Pressure and relaxation volume of a charged vacancy cell

Setting and conventions

A cubic supercell of edge L and volume Ω = L³ holds a silicon vacancy of charge +qe, with q = 2, and a uniform compensating background. Its number of lattice sites N stays fixed while Ω varies. The undistorted host has volume Ω₀ = Nω, with an assumed site volume ω = 20 Å³. The relaxation volume is the change of cell volume from Ω₀ at which the elastic pressure, linear in that change, balances the pressure of all other energy terms, taken at Ω₀; the volume of the removed atom is not added.

The bulk modulus is taken from the perfect crystal. For a cubic crystal B = (C₁₁ + 2C₁₂)/3. The compiled values C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018, temperature not stated) give B = 97.8 GPa. The compiled static dielectric constant is ε = 11.7 (300 K, Ioffe Institute), and it is held fixed as Ω varies.

Let κ = e²/(4πε₀), where ε₀ is the vacuum permittivity. Each ion core of valence charge Z acts on electrons through a local pseudopotential v(r). Its non-Coulomb part has the integral

a = ∫ [v(r) + Zκ/r] d³r.

For the model form v = −Zκ erf(r/r_c)/r this is a = πZκr_c². With assumed Z = 4 and r_c = 0.7 Å, a = 88.7 eV Å³. The cell contains N − 1 ions, so A = Σaᵢ = (N − 1)a.

Let S be the total valence charge of the ions, in units of e. The cell has S − q electrons. Two conventions for the mean potential are compared:

Convention 1: the total energy E₁ contains (S − q)A/Ω.
Convention 2: the total energy E₂ contains SA/Ω.

All other terms are the same, hence

E₁ = E₂ − qA/Ω.

This is the effect of adding the constant A/Ω to the potential energy of every electron: electrons contribute (S − q)A/Ω, ions contribute −SA/Ω, and the background is assigned no energy in this constant. Electron levels in convention 1 therefore lie higher by A/Ω.

Near Ω₀ the model energy is

E₂ = constant + B(Ω − Ω₀)²/(2Ω₀) − W₂(Ω − Ω₀)/Ω₀ − ακq²/(2εL).

The assumed coefficient W₂ = −14 eV is the same for all cell sizes. The last term is the energy of a periodic array of screened point charges in the background. For a cubic cell, Ewald summation gives

α = 3 − Σ′ [exp(−πn²)/(πn²) + erfc(n√π)/n] = 2.8373,

where the sum runs over all nonzero integer vectors and n is the length of the vector.

Wrong attempt

THIS ATTEMPT IS WRONG. It relaxes the volume of the charged cell in convention 1 and takes the result as the relaxation volume of the vacancy.

The pressure at Ω₀ is

P₁ = −dE₁/dΩ = [W₂ − qA/Ω₀ − ακq²/(6εL)]/Ω₀.

For N = 216 it equals −0.852 GPa. The cell relaxes until the elastic pressure balances P₁, so

V₁ = Ω₀P₁/B = −37.6 Å³.

Cells with N = 64 and N = 512 give −37.6 and −37.6 Å³. The three values agree within one percent, and the attempt declares V₁ to be the converged relaxation volume of the charged vacancy.

The symptom

Repeat the calculation in convention 2. The crystal, charge and atomic positions are unchanged, but the term −qA/Ω is absent:

V₂ = [W₂ − ακq²/(6εL)]/B.

Relaxation volumes in Å³:

N = 64: convention 1, −37.6; convention 2, −23.3
N = 216: convention 1, −37.6; convention 2, −23.2
N = 512: convention 1, −37.6; convention 2, −23.1

A property of the vacancy cannot depend on the choice of a constant in the potential. The difference is

V₁ − V₂ = −q(A/Ω₀)/B.

Since A/Ω₀ = (1 − 1/N)a/ω, this difference tends to −qa/(ωB) as N grows. It does not vanish, so agreement between cell sizes does not validate V₁. For q = 0 the two energies coincide and the symptom disappears.

The faulty line

The faulty line is “V₁ = Ω₀P₁/B is the relaxation volume of the vacancy.” The derivative of E₁ at Ω₀ is correct, and the division by B follows from taking the pressure of the non-elastic terms at Ω₀. The fault is the physical meaning given to E₁: the energy of a charged cell is incomplete until the removed electrons have been assigned a reservoir level in the same potential convention. That level varies with Ω and contributes to the pressure.

Mended derivation

Choose the host valence-band edge as the reservoir level. Let U₁ and U₂ be its energies in the two conventions. The edge is aligned to the potential far from the vacancy in the charged cell, after the periodic potential of the model point charge and background has been subtracted. The constant A/Ω shifts this level too:

U₁ = U₂ + A/Ω.

Therefore

E₁ + qU₁ = E₂ − qA/Ω + qU₂ + qA/Ω = E₂ + qU₂.

The convention has cancelled at every volume, and hence also in the pressure. Adding ακq²/(2εL) removes the periodic point-charge energy. The function to differentiate is

G = Eⱼ + qUⱼ + ακq²/(2εL), with j = 1 or 2.

Write the volume dependence of the edge as U₂ = constant + D₂(Ω − Ω₀)/Ω₀, with an assumed D₂ = −5 eV for all cell sizes. Then

−dG/dΩ at Ω₀ = (W₂ − qD₂)/Ω₀,

and the relaxation volume is

V = (W₂ − qD₂)/B = −6.55 Å³.

This is the model's volume change when the q removed electrons are placed at the valence-band edge. If the conduction-band edge is chosen instead, U gains the band gap E_g, and V changes by −q(dE_g/d ln Ω)/B. The reservoir level must therefore be stated together with the relaxation volume.

Size of the error

For N = 216, the wrong attempt misses the mended result by

V₁ − V = −31.1 Å³,

or −1.55 site volumes. Three terms make up this error:

Convention term, −q(A/Ω₀)/B: −14.5 Å³
Omitted band-edge term in convention 2, qD₂/B: −16.4 Å³
Point-charge term, −ακq²/(6εLB): −0.234 Å³

The corresponding convention pressure, −qA/Ω₀², is −0.327 GPa. The point-charge pressure, −ακq²/(6εLΩ₀), is −0.00530 GPa. At fixed ε the latter falls as L⁻⁴ and its contribution to the relaxation volume as 1/L, so it vanishes for large cells. The convention pressure also vanishes, as 1/Ω₀ at leading order, but multiplication by Ω₀/B leaves a finite volume error. Enlarging the cell removes the point-charge error; including the electron reservoir removes the convention error.

N, the number of lattice sites, is varied on logarithmic axes, and the curves give the magnitudes of the convention term and the point-charge term in the relaxation volume, with q = 2, ω = 20 Å³, Z = 4, r_c = 0.7 Å, ε = 11.7 and B = 97.8 GPa held fixed. The point-charge term falls steadily as the cell grows, while the convention term stays almost constant, close to its large-cell limit of 14.5 Å³.

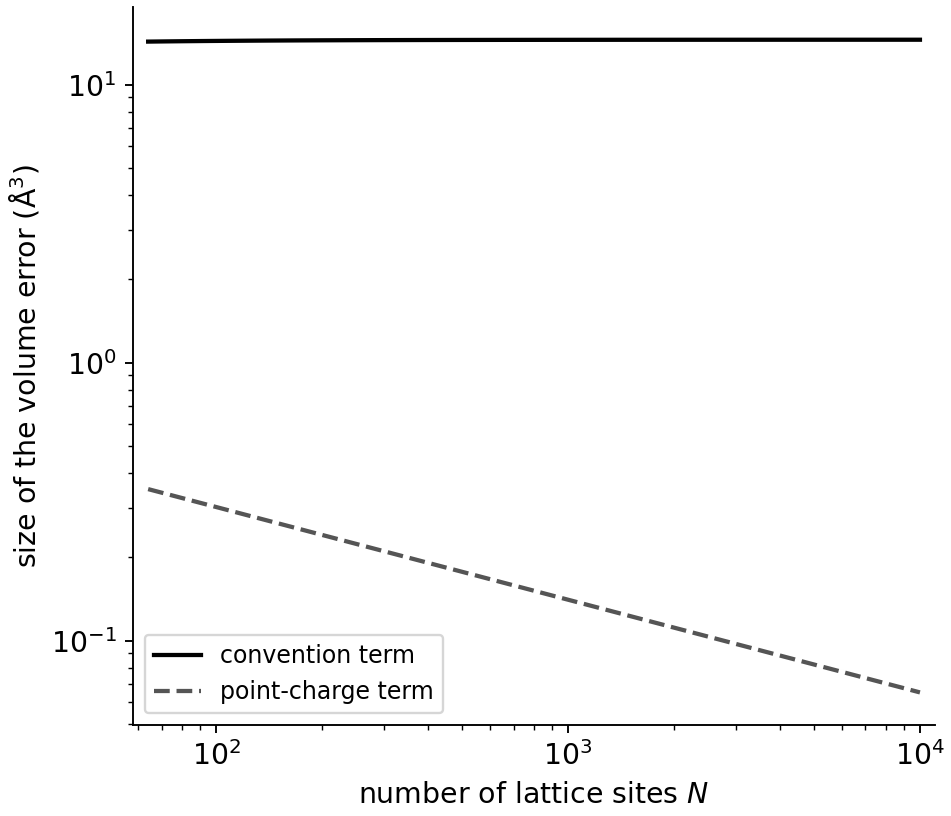

